Double reactions in polyurea molecular layer deposition: response of the film thickness

1. Model and question

Polyurea is grown on the dielectric of a wafer from a flexible aliphatic diamine and a diisocyanate. A cycle is a diamine pulse, a purge, a diisocyanate pulse and a purge. Bonds form by the addition –NCO + H₂N– → –NH–CO–NH–. A site is an unreacted isocyanate or amine group attached to the surface; like groups do not react with each other. Densities are numbers per unit area of a flat substrate, treated as continuous.

P1. The starting surface carries n₀ isocyanate sites and no amine sites.

P2. A molecule binds at one end or at both. The fraction f of the molecules bound in a pulse that bind at both ends is a constant: f = a for the diamine, f = b for the diisocyanate, with 0 ≤ a, b < 1 and a + b > 0.

P3. Each pulse consumes all sites of the complementary kind.

P4. No other process creates or removes sites. Bound molecules stay; unbound ones leave in the purge.

P5. A bound diamine adds a volume v, a bound diisocyanate a volume w. Thickness means film volume per unit area.

Question: in which direction, and by how much, do the growth per cycle and the final thickness move when a parameter or a premise is changed? Each change below starts from the same reference process.

2. Reference process

Let a pulse meet n sites and bind m molecules. A singly bound molecule consumes one site and leaves one of the other kind. A doubly bound molecule consumes two and leaves none. By P3,

n = (1 − f)m + 2fm, so m = n/(1 + f).

The pulse leaves (1 − f)m sites. Each half-reaction therefore multiplies the site density by

r(f) = (1 − f)/(1 + f).  (1)

Let nₖ be the isocyanate density after k cycles. Then nₖ = n₀Rᵏ with R = r(a)r(b) < 1. Cycle k binds nₖ₋₁/(1 + a) diamines and nₖ₋₁r(a)/(1 + b) diisocyanates, so its growth is

gₖ = nₖ₋₁[v/(1 + a) + r(a)w/(1 + b)] = g₁Rᵏ⁻¹.  (2)

With V = v(1 + b) + w(1 − a),

g₁ = n₀V/[(1 + a)(1 + b)],
1 − R = 2(a + b)/[(1 + a)(1 + b)].

The geometric series gives the thickness after N cycles and its finite limit:

H(N) = H∞(1 − Rᴺ),
H∞ = g₁/(1 − R) = n₀V/[2(a + b)].  (3)

The growth per cycle falls by a factor e in ν cycles, where

ν = −1/ln R = 1/[2(artanh a + artanh b)].

Site budget. A single reaction leaves the total number of sites unchanged; a double reaction lowers it by two. The finished film thus holds n₀/2 doubly bound molecules per unit area. As a check, the summed numbers of diamines and diisocyanates are

Mₐ = n₀(1 + b)/[2(a + b)], Mᵢ = n₀(1 − a)/[2(a + b)],

and aMₐ + bMᵢ = n₀/2. For small a and b the budget lasts for about n₀/[2(a + b)] monomer pairs. The predictions use this rule.

Assumed parameters of the model: n₀ = 2 nm⁻², a = 0.05, b = 0.01, v = 0.15 nm³, w = 0.2 nm³. All numbers below belong to this model. The reference values are R = 0.887, ν = 8.33, g₁ = 0.644 nm and H∞ = 5.69 nm.

3. The diamine binds at both ends twice as often

Change: a → a′ = 2a, at fixed volumes; Δa = a′ − a.

Prediction. In the first cycle the number of diamines, proportional to 1/(1 + a), falls by a fraction of about Δa. The number of diisocyanates, proportional to r(a), falls by about 2Δa. So g₁ should drop by between 5 and 10 percent. The final thickness responds more strongly, because the budget is spent faster: it should be multiplied by about (a + b)/(a′ + b) = 0.545.

Calculation. Differentiating (2) and (3),

∂g₁/∂a = −n₀[v + 2w/(1 + b)]/(1 + a)²,
∂H∞/∂a = −n₀(1 + b)(v + w)/[2(a + b)²].  (4)

Both are negative, and R also decreases with a, so every cycle adds less. The logarithmic response at the reference point is

∂ln H∞/∂ln a = −a(1 + b)(v + w)/[(a + b)V] = −0.863.

For the finite change, g₁ drops by 7.3 percent and ν falls to 4.53. The final thickness becomes 3.01 nm, which is 0.529 times the reference value.

4. The double reactions move to the other monomer

Change: the values of a and b are exchanged. The symbols keep their reference values, with a > b.

Prediction. R is symmetric in a and b, so the rate of decay stays the same. The diamine count of each cycle rises by a fraction of about a − b. The diisocyanate meets more sites, a gain of about 2(a − b), and loses about a − b through its own double reactions. The film should be thicker by about a − b, or 4.0 percent.

Calculation. The exchange leaves the denominators of g₁ and H∞ unchanged and raises V by (a − b)(v + w). Every gₖ grows by the same fraction, (a − b)(v + w)/V, which is 4.1 percent. The final thickness rises by

ΔH∞ = n₀(a − b)(v + w)/[2(a + b)] = 0.233 nm.

The same asymmetry appears in the derivative

∂H∞/∂b = −n₀(1 − a)(v + w)/[2(a + b)²].

By comparison with (4), a small increase in b costs (1 − a)/(1 + b) = 0.941 times as much thickness as the same increase in a.

5. A longer diamine

Change: the longer chain is assumed to have the volume v′ = 0.25 nm³ and the doubled fraction a′ = 2a. Primes mark the new process.

Prediction. The two effects compete. The volume of a monomer pair rises by 29 percent. This outweighs the loss in g₁ found in section 3, but does not make up the loss in H∞. The film should start thicker and end thinner.

Calculation. Equations (2) and (3) give g₁′ = 0.779 nm, above the reference, and H∞′ = 3.93 nm, below it. The ratio

gₖ′/gₖ = (g₁′/g₁)(R′/R)ᵏ⁻¹

decreases with k, since R′ < R. The difference H′(N) − H(N) therefore rises at first and then falls to a negative limit, changing sign once. Treating N as continuous, the root of

H∞′(1 − R′ᴺ) = H∞(1 − Rᴺ)

is N = 5.63. From cycle 6 on, the longer diamine gives the thinner film.

To reach the reference H∞ at the fraction a′, the diamine would need, from (3), the volume

v* = [V(a′ + b)/(a + b) − w(1 − a′)]/(1 + b) = 0.442 nm³,

which is 2.94 times the reference volume.

6. Fewer starting sites

Change: n₀ → εn₀. This represents a passivated metal line beside the dielectric, with an assumed residual fraction ε = 0.02 and the same a and b.

Prediction. By P2 each site has the same yield whatever the site density. All thicknesses should scale by ε, with the same decay. The metal line should neither catch up nor fall further behind in proportion.

Calculation. In (2) and (3), n₀ is a common factor and is absent from R. The metal line carries εH(N), with the limit 0.114 nm. Define the selectivity S as the difference of the thicknesses on dielectric and metal divided by their sum. Then

S = (1 − ε)/(1 + ε) = 0.961

for every N ≥ 1. Raising a on both surfaces thins both films and leaves S unchanged.

7. A short diamine pulse

Change: P3 is relaxed. The diamine consumes an assumed fraction θ = 0.9 of the isocyanate sites, at unchanged a. The diisocyanate pulse still consumes all amine sites. The first cycle then adds θg₁. The later cycles depend on the fate of the missed sites, so two cases are taken.

Case I: missed sites stay accessible.

Prediction. Their reaction is postponed and the budget is intact. The final thickness should be unchanged, and the decay should take about 1/θ = 1.11 times as many cycles.

Calculation. A fraction 1 − θ of the sites is carried over, and the fraction θ is multiplied by R. The factor per cycle is 1 − θ + θR = 1 − θ(1 − R), so the final thickness is

θg₁/[θ(1 − R)] = H∞.

The decay constant becomes ν = 9.31, which is 1.12 times the reference value. The slower decay brings no gain in final thickness.

Case II: missed sites are buried and never react, so P4 is relaxed too.

Prediction. Burial is a second loss channel. It removes the fraction 1 − θ = 0.10 per cycle, close to the fraction 1 − R = 0.11 lost to double reactions. The total loss per cycle nearly doubles, so the final thickness should be about halved.

Calculation. The factor per cycle is θR, and the final thickness is

H∞(θ) = θg₁/(1 − θR) = 2.87 nm,

or 0.505 times the reference value. The logarithmic response is

∂ln H∞(θ)/∂ln θ = 1/(1 − θR),

which equals 8.84 at θ = 1. A small relative shortfall in conversion is amplified by this factor in the final thickness.

8. Sites are renewed

Change: P4 is relaxed. At the end of each cycle an activation step adds s isocyanate sites per unit area and no volume, with an assumed s = 0.1 nm⁻².

Prediction. A new site acts like a starting site, and by (3) it eventually yields the volume H∞/n₀. A supply of s sites per cycle should sustain the growth sH∞/n₀ per cycle. The thickness should then have no finite limit.

Calculation. The recurrence nₖ = Rnₖ₋₁ + s has the fixed point n* = s/(1 − R) and the solution

nₖ = n* + (n₀ − n*)Rᵏ.

Since gₖ = g₁nₖ₋₁/n₀, the growth per cycle tends to g* = g₁n*/n₀ = sH∞/n₀. Summation gives

H(N) = Ng* + H∞(1 − n*/n₀)(1 − Rᴺ),  (5)

where g₁ and H∞ keep their reference values. Here n* = 0.884 nm⁻² and g* = 0.285 nm. After 100 cycles the film is 31.6 nm thick, against 5.69 nm without renewal.

Only the film with renewed sites keeps growing in the plot of H against N, which compares the reference process with the changes of sections 3, 5, 7 (case I) and 8, all other parameters keeping their reference values. The short pulse merely delays the approach to H∞ = 5.69 nm, whereas doubling a lowers the limit to 3.01 nm. The longer diamine starts slightly ahead of the reference, falls behind from cycle 6 on and levels off at 3.93 nm.

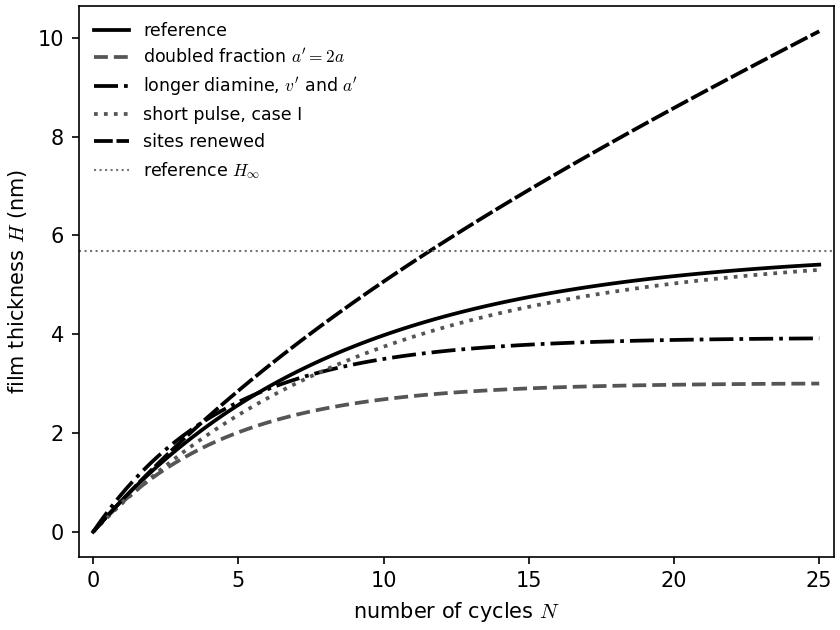

The growth per cycle declines for s < (1 − R)n₀ = 0.226 nm⁻², is constant at equality, and rises for larger s. Double reactions now set the limiting slope: doubling a multiplies g* by the factor 0.529 of section 3.

Let the same renewal also act on the metal line of section 6. Its thickness follows from (5) with ε − n*/n₀ in place of 1 − n*/n₀. The difference between the two films stays (1 − ε)H∞(1 − Rᴺ), while their sum grows without bound. Hence S tends to zero; after 100 cycles it is 0.097.

9. Double reactions become rarer as sites thin out

Change: the constant fractions of P2 are replaced by fractions proportional to the density n of sites that the pulse meets. With u = n/n₀, take f = φu, where φ = a for the diamine and φ = b for the diisocyanate.

Prediction. A shrinking share of the molecules draws on the budget, so the film should be thicker. The loss of sites per cycle is now of order u². This suggests that u falls as 1/k at large k and that the thickness grows as ln N.

Calculation. By (1) a pulse takes u to u′ = u(1 − φu)/(1 + φu), so

1/u′ − 1/u = 2φ/(1 − φu).

For 0 < u ≤ 1 the right side lies between 2φ and 2φ/(1 − φ). Adding the pulses of k cycles gives

1 + Ck ≤ 1/uₖ ≤ 1 + Dk,

with C = 2(a + b) and D = 2a/(1 − a) + 2b/(1 − b).

The bracket in (2) decreases with both fractions, and these now lie between zero and their reference values. The growth in cycle k therefore lies between g₁uₖ₋₁ and n₀(v + w)uₖ₋₁, with g₁ the reference value. Bounding the sums of these decreasing terms by integrals,

(g₁/D) ln(1 + DN) ≤ H(N) ≤ n₀(v + w){1 + (1/C) ln[1 + C(N − 1)]}.

After 100 cycles the thickness lies between 13.4 nm and 15.6 nm, above the reference limit of 5.69 nm. Both bounds grow logarithmically with N. The growth per cycle still tends to zero, but the thickness is unbounded, although no site is renewed.